# Solvent removal and entrapment: the perfect-sink assumption

## Statement

A film of thickness $h$ on an impermeable wafer of radius $R\gg h$ holds a dilute, initially uniform solvent. The thickness, the temperature and the diffusivity $D$ are constant, and the surrounding gas is free of solvent. The open film is treated as laterally infinite and dries through its top face. After bonding to a second impermeable wafer, solvent leaves through the rim.

Suppose each free surface is a **perfect sink**, with zero concentration on it. The open film then keeps the fraction $F\simeq A^0e^{-t/\tau_f^0}$ of its solvent at late times $t$, and the bonded film has the slowest decay time $\tau_e^0$:

$$A^0=\frac{8}{\pi^2},\qquad \tau_f^0=\frac{4h^2}{\pi^2D},\qquad \tau_e^0=\frac{R^2}{j^2D}. \tag{1}$$

Here $j$ is the first zero of the Bessel function $J_0$, and $j^2$ = 5.78. The ratio $\tau_e^0/\tau_f^0$ is 0.43 $(R/h)^2$.

Now drop the perfect sink. Let the outward flux be $k$ times the concentration just inside the surface, with the same constant transfer coefficient $k$ at face and rim. Define

$$\ell=\frac Dk,\qquad \varepsilon=\frac{\ell}{h},\qquad \eta=\frac{\ell}{R}.$$

For $\varepsilon\ll1$, to first order,

$$A=A^0(1+\varepsilon),\qquad \tau_f=\tau_f^0(1+2\varepsilon),\qquad \tau_e=\tau_e^0(1+2\eta), \tag{2}$$

$$\frac{\tau_e}{\tau_f}=\frac{\pi^2}{4j^2}\left(\frac Rh\right)^2\left[1-2(\varepsilon-\eta)\right]. \tag{3}$$

Both times lengthen, but the relative correction to the drying time is $R/h$ times that to the escape time.

## Where the assumption enters

The concentration obeys $\partial_tc=D\nabla^2c$, with no flux into a wafer. Neither condition contains $k$. At a free surface with outward normal $n$, the diffusive flux equals the flux carried away, $-D\,\partial_nc=kc$, or

$$c+\ell\,\partial_nc=0. \tag{4}$$

The tangent to the profile thus reaches zero a distance $\ell$ outside the surface. The perfect sink sets $\ell=0$ in (4), and through this condition it fixes the wave numbers of the modes.

## Proof for the open film

With the wafer at $z=0$, the modes are $\cos(\lambda z/h)\,e^{-\lambda^2Dt/h^2}$. Condition (4) at $z=h$ requires

$$\cot\lambda=\varepsilon\lambda. \tag{5}$$

For $\varepsilon>0$ the root $\lambda_m$, $m=1,2,\dots$, lies between $(m-1)\pi$ and $(m-\tfrac12)\pi$. Expanding the uniform initial profile in these orthogonal modes and averaging over the thickness gives $F=\sum_mA_me^{-\lambda_m^2Dt/h^2}$, with

$$A_m=\frac{\left(\int_0^1\cos\lambda_ms\,ds\right)^2}{\int_0^1\cos^2\lambda_ms\,ds}=\frac{2}{\lambda_m^2\left(1+\varepsilon+\varepsilon^2\lambda_m^2\right)}. \tag{6}$$

The last form uses (5). Write $A=A_1$ and $\tau_f=h^2/(\lambda_1^2D)$. The weights are positive and sum to one, and $\lambda_2>\pi$. All higher modes together therefore contribute less than $(1-A)e^{-4t/\tau_f^0}$ to $F$.

For the first root, (5) reads

$$\lambda_1+\arctan(\varepsilon\lambda_1)=\frac\pi2.$$

Since $\arctan x=x+O(x^3)$,

$$\lambda_1=\frac{\pi}{2(1+\varepsilon)}+O(\varepsilon^3).$$

Inserting this in $\tau_f$ and in (6) gives the open-film parts of (1) and (2). The inequality $0<\arctan x<x$ for $x>0$ also gives a bound for every $\varepsilon>0$:

$$\tau_f^0<\tau_f<\tau_f^0(1+\varepsilon)^2.$$

## Proof for the bonded film

No flux crosses either wafer, so the thickness-averaged concentration obeys the radial diffusion equation. Its modes, regular on the axis, are $J_0(\mu r/R)\,e^{-\mu^2Dt/R^2}$. With $J_0'=-J_1$, condition (4) at $r=R$ becomes

$$J_0(\mu)=\eta\mu J_1(\mu). \tag{7}$$

Near $\mu=j$ the left side is $-J_1(j)(\mu-j)$ and the right side is $\eta jJ_1(j)$, to first order. The smallest root is therefore $\mu_1=j(1-\eta)+O(\eta^2)$. Then $\tau_e=R^2/(\mu_1^2D)$ completes (1) and (2), and division by $\tau_f$ gives (3).

## Consequence for the bake

In the single-mode regime, $\ln F=\ln A-t/\tau_f$. Let $F^0$ be the perfect-sink value at the same time. To first order in $\varepsilon$, (2) gives

$$\ln\frac{F}{F^0}=\varepsilon\left(1+\frac{2t}{\tau_f^0}\right). \tag{8}$$

The relative error in the residue thus grows with the bake time. A target fraction $F_*$ is reached at $t_*=\tau_f\ln(A/F_*)$, which to first order is

$$t_*=t_*^0+\varepsilon\left(2t_*^0+\tau_f^0\right),\qquad t_*^0=\tau_f^0\ln\frac{A^0}{F_*}. \tag{9}$$

## Size for a 2 µm film on a 100 mm wafer

Take a benzocyclobutene layer with $h$ = 2 µm, a wafer of diameter 100 mm and a target $F_*$ = 0.01. The layer is represented by a model film with the assumed values $D$ = 0.1 µm²/s and $k$ = 1 µm/s, before and after bonding. The numbers below belong to this model and are not measured properties of the polymer.

These values give $\ell$ = 0.10 µm, $\varepsilon$ = 0.050 and $\eta$ = 2.0 × 10⁻⁶. The last column of the table uses numerical roots of (5) and (7).

| Quantity | Perfect sink | First order | Numerical roots |
|---|---|---|---|
| Weight $A$ | 0.811 | 0.851 | 0.846 |
| Drying time $\tau_f$ (s) | 16.2 | 17.8 | 17.9 |
| Bake time $t_*$ (s) | 71.3 | 79.2 | 79.3 |
| Fraction left at $t_*^0$ | 0.01 | 0.0163 | 0.0157 |
| Ratio $\tau_e/\tau_f$ | 2.67 × 10⁸ | 2.40 × 10⁸ | 2.42 × 10⁸ |

At $t_*^0$ the higher modes add less than 3.6 × 10⁻⁹ to $F$, which justifies the single-mode form used in (8) and (9).

The first correction lengthens the drying time by 10 %. It changes the escape time, $\tau_e^0$ = 4.32 × 10⁹ s, by the fraction 4.0 × 10⁻⁶. According to the numerical roots, a bake timed with the perfect-sink formula leaves 57 % more solvent than intended, and bonding encloses this excess in a layer whose slowest decay time is 137 years. Extending the open bake by 8.1 s restores the target.

Compared with their perfect-sink values, the drying time grows steadily with $\varepsilon$ while the escape time barely moves, as the plot of $\tau_f/\tau_f^0$ and $\tau_e/\tau_e^0$ shows for fixed $h$ = 2 µm and $R$ = 50 mm. The drying curve from (5) lies between the first-order line $1+2\varepsilon$ and the bound $(1+\varepsilon)^2$, and all three nearly coincide for the model film, $\varepsilon$ = 0.050. Even at $\varepsilon=1$ the first-order ratio, 3, is not far below the numerical one, 3.33.

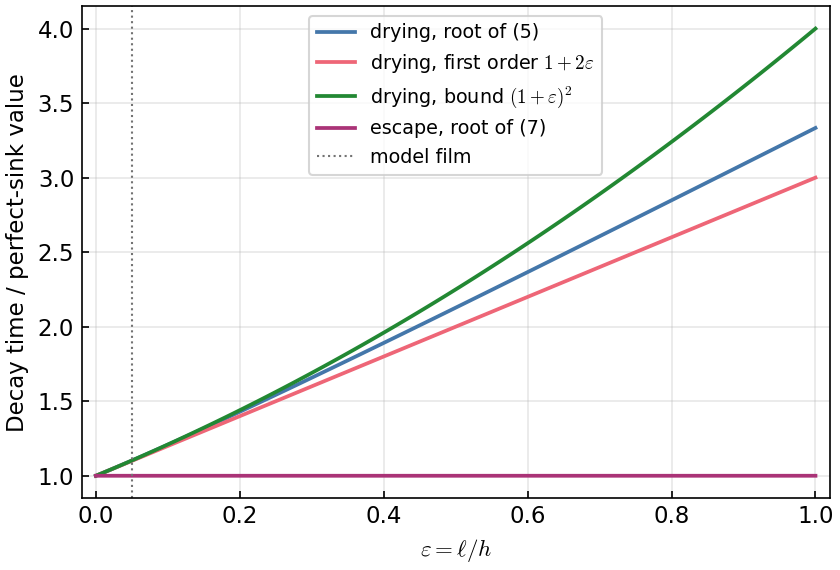

